\section{Long-range backflow correction to the kinetic energy}

A periodic box admits a discrete set of wave vectors, and its Coulomb interaction has no component at $\mathbf k=0$. An energy that is a sum over wave vectors therefore differs from its infinite-system value by the difference between a sum and an integral, which contains the omitted $\mathbf k=0$ term. We derive this term for the kinetic energy of a backflow wave function of the three-dimensional electron gas in the random-phase approximation (RPA). With $N$ electrons and a single-particle kinetic energy $t$ per electron, the direct part of the backflow energy contributes $-t/(3N)$ per electron and its exchange part contributes $+t/(3N)$. These two terms cancel. The size correction of the whole backflow energy is of order $N^{-4/3}$ per electron, and its long-range part is calculated as well.

\subsection{System, trial function and premises}

We use Hartree atomic units. A cubic box of side $L$ and volume $V=L^3$ holds $N$ electrons, half of each spin, in a uniform neutralising background. The density, Fermi wave number, single-particle kinetic energy per electron and plasma frequency are
\begin{equation}
n=\frac NV=\frac{3}{4\pi r_s^3},\quad k_F=\frac{(9\pi/4)^{1/3}}{r_s},\quad t=\frac{3}{10}k_F^2,\quad \omega_p=\sqrt{4\pi n}.
\label{eq:par}
\end{equation}
The allowed wave vectors are $\mathbf k=2\pi\boldsymbol\ell/L$, where $\boldsymbol\ell$ has integer components. With $\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$, $v_k=4\pi/k^2$ and $\hat T=-\frac12\sum_i\nabla_i^2$, the Hamiltonian is
\begin{equation}
H=\hat T+\frac1V\sum_{\mathbf k\ne0}\frac{v_k}{2}\,\rho_{\mathbf k}\rho_{-\mathbf k}-\frac N2\int\frac{d^3k}{(2\pi)^3}\,v_k ,
\end{equation}
with a common convergence factor at large $k$ understood in the sum and the integral. The last term removes the interaction of each point charge with itself and keeps that with its periodic images. Per electron it is independent of $N$, so it does not enter a size correction and is dropped.

Let $D$ be the plane-wave Slater determinant of the Fermi sea. The trial function evaluates it at displaced coordinates and multiplies it by a Jastrow factor:
\begin{equation}
\Psi=D(\{\mathbf r_i+\boldsymbol\xi_i\})\,\exp\Big(-\frac1V\sum_{\mathbf k\ne0}\frac{u_k}{2}\,\rho_{\mathbf k}\rho_{-\mathbf k}\Big),\qquad
\boldsymbol\xi_i=\frac1V\sum_{\mathbf k\ne0}i\mathbf k\,\eta_k\,e^{i\mathbf k\cdot\mathbf r_i}\rho_{\mathbf k}.
\label{eq:trial}
\end{equation}
The functions $u_k$ and $\eta_k$ are real and isotropic. The term $j=i$ of $\rho_{\mathbf k}$ cancels between $\mathbf k$ and $-\mathbf k$, so each electron is displaced by the other electrons. We express the backflow function $\eta_k$ through the dimensionless strength
\begin{equation}
c_k=-nk^2\eta_k .
\end{equation}

The derivation rests on two premises.
\begin{enumerate}
\item[(i)] \emph{RPA.} Particle--hole pairs of the Fermi sea are independent bosons. The kinetic energy above that of the sea is the sum of the pair energies, and $\rho_{\mathbf k}$ is reduced to its part that creates or destroys a pair. When one collective operator differentiates the phase factors of another, the resulting sum over electrons is replaced by its expectation value in the sea; in particular $\sum_j e^{i\mathbf K\cdot\mathbf r_j}\nabla_j$ is then replaced by zero for every $\mathbf K$.
\item[(ii)] \emph{No shell effects.} Sums over occupied momenta are replaced by integrals over the Fermi sphere, while the transferred wave vector $\mathbf k$ stays on the lattice of the box.
\end{enumerate}
Under these premises each energy will take the form $\sum_{\mathbf k\ne0}f_k$, with $f_k$ independent of $N$ at fixed $r_s$. We define its size correction by
\begin{equation}
\Delta f=V\int\frac{d^3k}{(2\pi)^3}\,f_k-\sum_{\mathbf k\ne0}f_k .
\label{eq:delta}
\end{equation}
Thus $\Delta f/N$ is to be \emph{added} to the energy per electron of the box to obtain that of the infinite gas.

\subsection{The pair oscillators of one wave vector}

Fix $\mathbf k$, with unit vector $\hat{\mathbf k}$, and let $a$ label a pair with $\mathbf p$ occupied and $\mathbf p+\mathbf k$ empty. Its energy is
\begin{equation}
\varepsilon_a=\tfrac12|\mathbf p+\mathbf k|^2-\tfrac12p^2=k s_a>0,\qquad s=\hat{\mathbf k}\cdot\mathbf p+\tfrac12k .
\end{equation}
If $\theta_{\mathbf p}$ is the occupation number and sums over $\mathbf p$ include spin, the weight of a pair is $\theta_{\mathbf p}(1-\theta_{\mathbf p+\mathbf k})$. For any function $F$, therefore,
\begin{equation}
\sum_aF(s_a)=\sum_{\mathbf p}\theta_{\mathbf p}F(s)-\sum_{\mathbf p}\theta_{\mathbf p}\theta_{\mathbf p+\mathbf k}F(s).
\label{eq:split}
\end{equation}
The substitution $\mathbf p\to-\mathbf p-\mathbf k$ preserves $\theta_{\mathbf p}\theta_{\mathbf p+\mathbf k}$ and reverses $s$, so the second sum vanishes for odd $F$. The choice $F=ks$ gives the $f$-sum rule $\sum_a\varepsilon_a=Nk^2/2$.

Let $b^\dagger_{a,\mathbf k}$ create the pair $a$, and let $b^\dagger_{a,-\mathbf k}$ create its image under inversion, which has the same energy. By premise (i),
\begin{equation}
\rho_{-\mathbf k}=\sum_a\big(b^\dagger_{a,\mathbf k}+b_{a,-\mathbf k}\big).
\end{equation}
The Hermitian combinations $(\rho_{-\mathbf k}+\rho_{\mathbf k})/\sqrt2$ and $(\rho_{-\mathbf k}-\rho_{\mathbf k})/(i\sqrt2)$ both have the form $\rho=\sum_a(B_a+B_a^\dagger)$, with $B_a=(b_{a,\mathbf k}+b_{a,-\mathbf k})/\sqrt2$ for the first and $B_a=i(b_{a,\mathbf k}-b_{a,-\mathbf k})/\sqrt2$ for the second. The two sets of bosons are independent and have the same spectrum, and the squares of the two combinations add up to $2\rho_{\mathbf k}\rho_{-\mathbf k}$. We assign one set to $\mathbf k$ and the other to $-\mathbf k$, so that each nonzero wave vector carries one real mode $\rho$.

In the oscillator coordinates $Q_a=(B_a+B_a^\dagger)/\sqrt{2\varepsilon_a}$ this mode is
\begin{equation}
\rho=\sqrt N\,k\,q,\qquad q=\sum_ae_aQ_a,\qquad e_a=\sqrt{\frac{2\varepsilon_a}{Nk^2}} .
\end{equation}
By the $f$-sum rule $\mathbf e$ is a unit vector, so $q$ is one of a set of orthonormal coordinates; we denote the others collectively by $\mathbf y$. The interaction $\tfrac12v_k\rho^2/V$ equals $\omega_p^2q^2/2$, and the Hamiltonian of the mode is
\begin{equation}
H_k=\frac12\sum_a\Big(-\frac{\partial^2}{\partial Q_a^2}+\varepsilon_a^2Q_a^2-\varepsilon_a\Big)+\frac12\omega_p^2q^2 .
\label{eq:Hk}
\end{equation}
The whole first sum represents the electronic kinetic energy in excess of that of the Fermi sea. Its ground state, which represents $D$, is
\begin{equation}
\psi_0=\exp\big(-\tfrac12\mathbf Q\cdot\mathsf M\mathbf Q\big),\qquad \mathsf M=\mathrm{diag}(\varepsilon_a).
\end{equation}

\subsection{Backflow as a rescaling of the density mode}

The Taylor series of the displaced determinant is the exponential series of $\sum_i\boldsymbol\xi_i\cdot\nabla_i$, with all factors $\boldsymbol\xi_i$ placed to the left of the derivatives. From Eq.~\eqref{eq:trial},
\begin{equation}
\sum_i\boldsymbol\xi_i\cdot\nabla_i=-\sum_{\mathbf k\ne0}c_k\,\rho_{\mathbf k}G_{\mathbf k},\qquad
G_{\mathbf k}=\frac1{Nk^2}\sum_ie^{i\mathbf k\cdot\mathbf r_i}\,i\mathbf k\cdot\nabla_i .
\end{equation}
To translate $G_{\mathbf k}$ into oscillator language we use the commutator $[\hat T,\rho_{-\mathbf k}]=-\sum_ie^{i\mathbf k\cdot\mathbf r_i}(i\mathbf k\cdot\nabla_i-k^2/2)$, which gives
\begin{equation}
G_{\mathbf k}=-\frac{[\hat T,\rho_{-\mathbf k}]}{Nk^2}+\frac{\rho_{-\mathbf k}}{2N}.
\end{equation}
Equation~\eqref{eq:Hk} gives $[\hat T,q]=-\partial_q$. For each real mode, $\rho_{\mathbf k}G_{\mathbf k}$ therefore becomes $q\,\mathcal G$, where
\begin{equation}
\mathcal G=\partial_q+\tfrac12k^2q=e^{-k^2q^2/4}\,\partial_q\,e^{k^2q^2/4}.
\end{equation}
A product of operators $G_{\mathbf k}$ differs from the corresponding Taylor term by contributions in which a derivative acts on a phase factor, and these are zero by premise (i). Writing $c$ for $c_k$, we obtain
\begin{equation}
\sum_{m=0}^\infty\frac{(-cq)^m}{m!}\,\mathcal G^m\psi_0(q,\mathbf y)
=e^{-k^2q^2/4}\,e^{k^2(1-c)^2q^2/4}\,\psi_0\big((1-c)q,\mathbf y\big),
\end{equation}
because the series shifts the argument of $e^{k^2q^2/4}\psi_0$ from $q$ to $q-cq$. The Jastrow factor of the mode is $\exp(-nu_kk^2q^2/2)$, and the trial function of the mode becomes
\begin{equation}
\psi=e^{-wq^2/2}\,\psi_0\big((1-c)q,\mathbf y\big),\qquad w=k^2\big(nu_k+c-\tfrac12c^2\big).
\label{eq:psi}
\end{equation}
Backflow thus multiplies the density fluctuation in the argument of $\psi_0$ by $1-c$. At $c=1$ this factor of the wave function no longer depends on $q$.

\subsection{Energy of a mode}

Define the moments
\begin{equation}
m_j=\mathbf e\cdot\mathsf M^j\mathbf e=\frac{2}{Nk^2}\sum_a\varepsilon_a^{\,j+1},
\label{eq:mom}
\end{equation}
and write $\mathsf M$ in the coordinates $(q,\mathbf y)$ as
\begin{equation}
\mathsf M=\begin{pmatrix}m_1&\mathbf h^{\mathsf T}\\ \mathbf h&\mathsf C\end{pmatrix}.
\end{equation}
The $qq$ element of $\mathsf M^2$ is $m_2=m_1^2+\mathbf h\cdot\mathbf h$. By block inversion, the $qq$ element of $\mathsf M^{-1}$ is $m_{-1}=1/(m_1-\mathbf h\cdot\mathsf C^{-1}\mathbf h)$. Three quantities will suffice:
\begin{equation}
\bar\varepsilon=\frac1{m_{-1}},\qquad
\gamma=\mathbf h\cdot\mathsf C^{-1}\mathbf h=m_1-\bar\varepsilon,\qquad
\sigma^2=\mathbf h\cdot\mathbf h=m_2-m_1^2 .
\label{eq:three}
\end{equation}
Since $\mathsf M$ is positive definite, so is $\mathsf C$, and $\gamma\ge0$.

Completing the square in $\mathbf y$ turns Eq.~\eqref{eq:psi} into
\begin{equation}
\psi=\exp\big(-\tfrac12\Omega q^2-\tfrac12\mathbf z\cdot\mathsf C\mathbf z\big),\quad
\mathbf z=\mathbf y+(1-c)q\,\mathsf C^{-1}\mathbf h,\quad
\Omega=w+(1-c)^2\bar\varepsilon .
\end{equation}
In the distribution $\psi^2$ the variables $q$ and $\mathbf z$ are independent Gaussians, with $\langle q^2\rangle=1/(2\Omega)$ and covariance matrix $\mathsf C^{-1}/2$ for $\mathbf z$. The structure factor and the potential energy of the mode are
\begin{equation}
S(k)=\frac{\langle\rho^2\rangle}{N}=\frac{k^2}{2\Omega},\qquad W_k=\frac{\omega_p^2}{4\Omega}.
\label{eq:S}
\end{equation}
For $u_k=c=0$ we have $\Omega=\bar\varepsilon$, so the free structure factor is $S_0=k^2/(2\bar\varepsilon)$. Because $u_k$ is arbitrary, $\Omega>0$ and $c$ can serve as independent variational parameters.

The kinetic part of Eq.~\eqref{eq:Hk} factorises as $\frac12\sum_a(-\partial_a+\varepsilon_aQ_a)(\partial_a+\varepsilon_aQ_a)$, with $\partial_a=\partial/\partial Q_a$. One integration by parts gives its expectation value as
\begin{equation}
T_k=\tfrac12\big\langle|\nabla_Q\ln\psi+\mathsf M\mathbf Q|^2\big\rangle .
\end{equation}
Along $q$ we have $\partial_q\ln\psi=-\Omega q-(1-c)\,\mathbf h\cdot\mathbf z$ and $(\mathsf M\mathbf Q)_q=m_1q+\mathbf h\cdot\mathbf y=(\bar\varepsilon+c\gamma)q+\mathbf h\cdot\mathbf z$. Along $\mathbf y$ we have $\nabla_y\ln\psi=-\mathsf C\mathbf z$ and $(\mathsf M\mathbf Q)_y=q\mathbf h+\mathsf C\mathbf y=cq\mathbf h+\mathsf C\mathbf z$. The vector to be squared therefore has the components
\begin{equation}
-(\Omega-\bar\varepsilon-c\gamma)\,q+c\,\mathbf h\cdot\mathbf z\qquad\text{and}\qquad c\,q\,\mathbf h .
\end{equation}
Using $\langle(\mathbf h\cdot\mathbf z)^2\rangle=\gamma/2$ and $\langle q\,\mathbf z\rangle=0$, we find
\begin{equation}
T_k(\Omega,c)=\frac{(\Omega-\bar\varepsilon-c\gamma)^2}{4\Omega}+\frac{c^2\gamma}{4}+\frac{c^2\sigma^2}{4\Omega}.
\label{eq:Tk}
\end{equation}

We optimise in two steps. Without backflow the energy is $T_k(\Omega,0)+W_k=\Omega/4-\bar\varepsilon/2+(\omega_p^2+\bar\varepsilon^2)/(4\Omega)$. Its minimum defines the Slater--Jastrow (SJ) state:
\begin{equation}
\Omega=\sqrt{\omega_p^2+\bar\varepsilon^2},\qquad E_k^{\rm SJ}=\tfrac12(\Omega-\bar\varepsilon).
\label{eq:SJ}
\end{equation}
We then switch on the backflow and readjust $u_k$ so that $\Omega$ keeps this value. By Eq.~\eqref{eq:S} the structure factor and the potential energy are unchanged, and the entire change of energy is kinetic. This change is the backflow energy of the mode,
\begin{equation}
T_k^{\rm B}=T_k(\Omega,c)-T_k(\Omega,0)=-\frac{(2c-c^2)\gamma}{4}+\frac{2c\gamma\bar\varepsilon+c^2(\gamma^2+\sigma^2)}{4\Omega}.
\label{eq:TB}
\end{equation}
It is a quadratic in $c$ with a positive leading coefficient, and its minimum is given by
\begin{equation}
c_k=\frac{\gamma(\Omega-\bar\varepsilon)}{\gamma\Omega+\gamma^2+\sigma^2},\qquad
T_k^{\rm B}=-\frac{c_k\,\gamma\,(\Omega-\bar\varepsilon)}{4\Omega}.
\label{eq:opt}
\end{equation}

\subsection{Moments of the Fermi sphere and the small-$k$ limit}

Cut momentum space into planes of constant $s$. The Fermi sphere has the cross-section $\pi[k_F^2-(s-k/2)^2]$. The region in which both $\mathbf p$ and $\mathbf p+\mathbf k$ are occupied has the cross-section $\pi[k_F^2-(|s|+k/2)^2]$ for $|s|<s_0$, where $s_0=\max(k_F-k/2,0)$. Dividing by the volume $4\pi k_F^3/3$ of the sphere, we write Eq.~\eqref{eq:split} as
\begin{equation}
\begin{split}
\frac1N\sum_aF(s_a)={}&\frac{3}{4k_F^3}\int_{k/2-k_F}^{k/2+k_F}\big[k_F^2-(s-\tfrac12k)^2\big]F(s)\,ds\\
&-\frac{3}{4k_F^3}\int_{-s_0}^{s_0}\big[k_F^2-(|s|+\tfrac12k)^2\big]F(s)\,ds .
\end{split}
\end{equation}
Put $\kappa=k/k_F$. The choices $F=1$ and $F=s^3$, inserted in Eq.~\eqref{eq:mom}, give
\begin{equation}
S_0=\begin{cases}\frac34\kappa-\frac1{16}\kappa^3,&\kappa<2,\\ 1,&\kappa\ge2,\end{cases}
\qquad m_2=\tfrac35k^2k_F^2+\tfrac14k^4 .
\label{eq:S0}
\end{equation}
For $F=s^2$ we keep the two integrals apart, calling them $K_{\rm d}$ and $K_{\rm x}$. With $k_F^2/5=2t/3$,
\begin{equation}
m_1=2(K_{\rm d}-K_{\rm x}),\qquad
K_{\rm d}=\frac{2t}{3}+\frac{k^2}{4},\qquad
K_{\rm x}=\frac{2t}{3}\Big(1-\frac\kappa2\Big)^4\Big(1+\frac\kappa8\Big),
\label{eq:K}
\end{equation}
where the last formula holds for $\kappa<2$, and $K_{\rm x}=0$ for $\kappa\ge2$.

These two terms have a meaning in electron coordinates. The longitudinal current $j=\sum_ie^{i\mathbf k\cdot\mathbf r_i}(-i\hat{\mathbf k}\cdot\nabla_i+k/2)$ creates the pair $a$ with amplitude $s_a$, so $\sum_as_a^2=\langle j^\dagger j\rangle$ in the Fermi sea. The terms of $j^\dagger j$ in which both factors refer to the same electron add up to $\sum_{\mathbf p}\theta_{\mathbf p}s^2=NK_{\rm d}$; they form the \emph{direct}, or one-body, part. The terms with two different electrons make up the rest, $-NK_{\rm x}$. They arise from the antisymmetry of the determinant and form the \emph{exchange} part.

Expanding Eqs.~\eqref{eq:S0} and \eqref{eq:K} at small $k$ and using Eq.~\eqref{eq:three}, we obtain
\begin{equation}
\bar\varepsilon\simeq\tfrac23kk_F,\qquad m_1\simeq\tfrac34kk_F,\qquad
\gamma\simeq\tfrac1{12}kk_F,\qquad \sigma^2\simeq\tfrac3{80}k^2k_F^2,
\label{eq:small}
\end{equation}
each with a relative correction of order $\kappa^2$. Hence $\Omega=\omega_p+O(k^2)$. Equation~\eqref{eq:opt} can be rearranged as $1-c_k=(m_1+\sigma^2/\gamma)/(\Omega+\gamma+\sigma^2/\gamma)$, and $\frac34+\frac9{20}=\frac65$, so
\begin{equation}
c_k=1-\frac65\,\frac{kk_F}{\omega_p}+O(k^2),\qquad \eta_k\simeq-\frac1{nk^2}\quad(k\to0).
\label{eq:eta}
\end{equation}
This is the long-range limit of the RPA backflow function. The limiting strength is $c_k=1$ at every density. The expansion requires $k\ll k_F$ and $kk_F\ll\omega_p$.

\subsection{The omitted $\mathbf k=0$ term}

Let $f_0$ be the limit of $f_k$ as $k\to0$, and let $\tilde f(r)=\int d^3k\,(2\pi)^{-3}f_k\,e^{i\mathbf k\cdot\mathbf r}$. Poisson's summation formula states that $f_0+\sum_{\mathbf k\ne0}f_k=V\sum_{\boldsymbol\ell}\tilde f(L|\boldsymbol\ell|)$. The term $\boldsymbol\ell=0$ is the integral in Eq.~\eqref{eq:delta}, and therefore
\begin{equation}
\Delta f=f_0-V\sum_{\boldsymbol\ell\ne0}\tilde f(L|\boldsymbol\ell|).
\label{eq:poisson}
\end{equation}
We call $\Delta_0f=f_0$ the omitted $\mathbf k=0$ term. It contributes $f_0/N$ to the energy per electron.

For the Slater--Jastrow state, Eqs.~\eqref{eq:SJ} and \eqref{eq:small} give $E_k^{\rm SJ}\to\omega_p/2$, the zero-point energy of a plasmon:
\begin{equation}
\frac{\Delta_0E^{\rm SJ}}{N}=\frac{\omega_p}{2N}=\frac{\sqrt3}{2r_s^{3/2}N}.
\label{eq:plasmon}
\end{equation}
Half of it is potential and half kinetic, since $W_k$ and $T_k(\Omega,0)$ both tend to $\omega_p/4$.

For the backflow energy we insert $\gamma=2(K_{\rm d}-K_{\rm x})-\bar\varepsilon$ in the first term of Eq.~\eqref{eq:TB}. This gives $T_k^{\rm B}=T_k^{\rm d}+T_k^{\rm x}+T_k^{\rm r}$, with
\begin{equation}
\begin{gathered}
T_k^{\rm d}=-\tfrac12(2c_k-c_k^2)K_{\rm d},\qquad T_k^{\rm x}=\tfrac12(2c_k-c_k^2)K_{\rm x},\\
T_k^{\rm r}=\tfrac14(2c_k-c_k^2)\,\bar\varepsilon+\frac{2c_k\gamma\bar\varepsilon+c_k^2(\gamma^2+\sigma^2)}{4\Omega}.
\end{gathered}
\end{equation}
The remainder $T_k^{\rm r}$ vanishes as $k\to0$, by Eq.~\eqref{eq:small}. In the direct part, $2c_k-c_k^2\to1$ and $K_{\rm d}\to2t/3$, so its omitted term is
\begin{equation}
\boxed{\ \frac{\Delta_0T^{\rm d}}{N}=-\frac{t}{3N}=-\frac{(9\pi/4)^{2/3}}{10\,r_s^2\,N}\ }
\label{eq:direct}
\end{equation}
The factor $1/3$ comes from the projection on $\hat{\mathbf k}$: the energy $t/3$ is the average of $(\hat{\mathbf k}\cdot\mathbf p)^2/2$ over the Fermi sphere. This term scales as $r_s^{-2}/N$ and has the sign opposite to the plasmon term. The ratio of their magnitudes is
\begin{equation}
\frac{2t}{3\omega_p}=\frac{(9\pi/4)^{2/3}}{5\sqrt3}\,r_s^{-1/2},
\label{eq:ratio}
\end{equation}
which grows with increasing density.

The exchange part is summed over the same lattice and lacks the same point $\mathbf k=0$. By Eq.~\eqref{eq:K}, $K_{\rm x}$ also tends to $2t/3$, so
\begin{equation}
\boxed{\ \frac{\Delta_0T^{\rm x}}{N}=+\frac{t}{3N},\qquad \Delta_0T^{\rm B}=0\ }
\label{eq:exchange}
\end{equation}
The cancellation expresses the Pauli principle. The direct part counts all $N$ electrons, whereas the number that can accept the momentum $\mathbf k$ is $NS_0$, which vanishes with $k$. Equation~\eqref{eq:direct} is thus the omitted term of the one-body part, and it must be combined with Eq.~\eqref{eq:exchange} when the full kinetic energy is corrected.

A variational bound shows that no other trial function for $H_k$ yields a finite gain at $k\to0$. The squared normal frequencies of Eq.~\eqref{eq:Hk} are the eigenvalues of $\mathsf M^2+\omega_p^2\,\mathbf e\mathbf e^{\mathsf T}$, and the ground-state energy is half the sum of the frequencies minus $\frac12\sum_a\varepsilon_a$. Adding a positive semidefinite matrix lowers no eigenvalue, so each ordered frequency is at least the corresponding $\varepsilon_a$. The largest squared frequency is at least the $qq$ element $m_2+\omega_p^2$, and hence at least $\omega_p^2$. The energy $E_k$ of any state therefore obeys
\begin{equation}
E_k\ge\tfrac12(\omega_p-\varepsilon_{\max}),\qquad \varepsilon_{\max}=kk_F+\tfrac12k^2 .
\end{equation}
This bound and $E_k^{\rm SJ}$ have the same limit $\omega_p/2$, so every improvement on the Slater--Jastrow energy vanishes as $k\to0$.

\subsection{The net long-range correction}

With $f_k=T_k^{\rm B}$ and $f_0=0$, the size correction is the lattice sum in Eq.~\eqref{eq:poisson}, which is governed by $\tilde f$ at large distance. We need the behaviour of $T_k^{\rm B}$ at the origin, at $2k_F$ and at infinity. Equations~\eqref{eq:opt}, \eqref{eq:small} and \eqref{eq:eta} give
\begin{equation}
T_k^{\rm B}=\alpha k+O(k^2),\qquad \alpha=-\frac{k_F}{48}.
\end{equation}
At $k=2k_F$ the function and its first derivative are continuous, while the second derivative inherits a jump from $S_0$. For $k>2k_F$ we have $\bar\varepsilon=k^2/2$, $\gamma=2k_F^2/5$ and $\gamma^2+\sigma^2=k^2k_F^2/5$. At large $k$, moreover, $\Omega-\bar\varepsilon\simeq\omega_p^2/k^2$, so that $T_k^{\rm B}\simeq-k_F^2\omega_p^4/(5k^8)$. The sum and the integral in Eq.~\eqref{eq:delta} thus converge separately.

Put $g(k)=kT_k^{\rm B}$, so that $g(0)=0$ and $g''(0)=2\alpha$, and let $J$ be the increase of $g''$ across $2k_F$. Three integrations by parts give
\begin{equation}
\tilde f(r)=\frac1{2\pi^2r}\int_0^\infty g(k)\sin kr\,dk
=-\frac{2\alpha+J\cos2k_Fr}{2\pi^2r^4}+O(r^{-5}).
\end{equation}
Inserting this in Eq.~\eqref{eq:poisson}, we find
\begin{equation}
\Delta T^{\rm B}=\frac{\alpha Z_4}{\pi^2L}+\frac{J}{2\pi^2L}\sum_{\boldsymbol\ell\ne0}\frac{\cos(2k_FL|\boldsymbol\ell|)}{|\boldsymbol\ell|^4}+O(L^{-2}),
\end{equation}
where $Z_4=\sum_{\boldsymbol\ell\ne0}|\boldsymbol\ell|^{-4}=16.53$. The second term is of the same order in $L$ as the first, but it originates at $k=2k_F$ and oscillates with the size of the box. The first term originates at $k=0$ and is the net long-range correction. With $k_FL=(3\pi^2N)^{1/3}$ and $k_F^2=10t/3$ it becomes
\begin{equation}
\boxed{\ \frac{\Delta_{\rm lr}T^{\rm B}}{N}=-\frac{5Z_4}{72\pi^2(3\pi^2)^{1/3}}\,\frac{t}{N^{4/3}}=-0.0376\,\frac{t}{N^{4/3}}\ }
\label{eq:net}
\end{equation}
Like the direct term, it scales as $r_s^{-2}$ and opposes the plasmon term, but it falls off faster with $N$. The omitted terms \eqref{eq:plasmon}, \eqref{eq:direct} and \eqref{eq:exchange} follow from premises (i) and (ii). Equation~\eqref{eq:net} is in addition a large-$L$ form for the cubic box, which requires the smallest wave number $k_1=2\pi/L$ to satisfy $k_1\ll k_F$ and $k_1k_F\ll\omega_p$.

\subsection{Numerical illustration}

Take $r_s=0.5$ and $N=54$. Equation~\eqref{eq:par} gives $k_F=3.838$ bohr$^{-1}$, $L=3.046$ bohr, $t=4.420$ hartree and $\omega_p=4.899$ hartree. By Eq.~\eqref{eq:ratio}, the magnitude of the direct term is $0.601$ times the plasmon term.

The smallest wave number is $k_1=2.06$ bohr$^{-1}$, so $k_1k_F/\omega_p=1.62$. This exceeds one, and Eq.~\eqref{eq:opt} gives a backflow strength of $0.153$ at $k_1$, against the limiting value 1. The box therefore does not meet the conditions of Eq.~\eqref{eq:net}, and we also evaluate the definition \eqref{eq:delta} numerically, with $T_k^{\rm B}$ from Eq.~\eqref{eq:opt} and the moments \eqref{eq:S0} and \eqref{eq:K}. Restricted to $k\le6k_1$, the integral is $-5.03$ millihartree per electron and the lattice sum is $-4.62$ millihartree per electron. Their difference is $-0.401$ millihartree per electron with this cut and $-0.405$ millihartree per electron with the cut at $5k_1$. The corrections per electron are as follows.

\begin{center}
\begin{tabular}{lr}
\hline
Contribution & millihartree\\
\hline
Plasmon term, $\omega_p/(2N)$ & $45.4$\\
Direct backflow term, $-t/(3N)$ & $-27.3$\\
Exchange backflow term, $+t/(3N)$ & $27.3$\\
Net long-range term, large-$L$ form \eqref{eq:net} & $-0.81$\\
Net backflow correction, integral minus sum & $-0.40$\\
\hline
\end{tabular}
\end{center}

The direct and exchange terms cancel. Within premises (i) and (ii), the backflow correction that remains in this box is negative, is smaller in magnitude than its large-$L$ long-range form, and amounts to $0.88$ percent of the plasmon term.

The direct part, the exchange part and the remainder are compared in the figure with their sum, the backflow energy $T_k^{\rm B}$ of a mode, as functions of $k/k_F$ at $r_s=0.5$. As $k\to0$ the direct and exchange parts tend to $-t/3$ and $+t/3$, with $t/3=1.47$ hartree, while the remainder vanishes. At finite $k$, including the marked smallest wave number $k_1$ of the box with $N=54$, the three parts still nearly cancel, so that their sum stays close to zero on this scale.

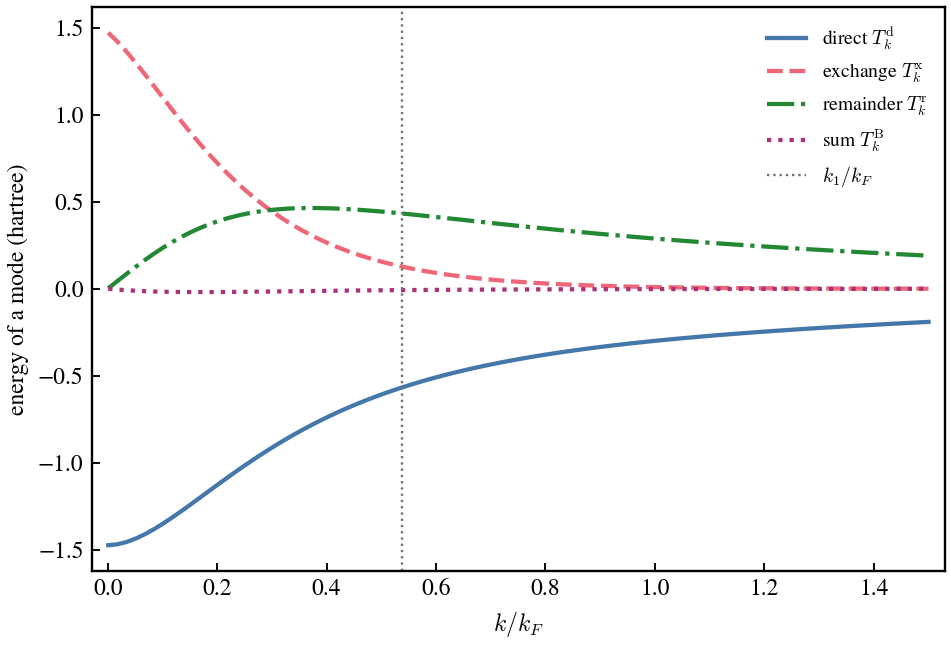

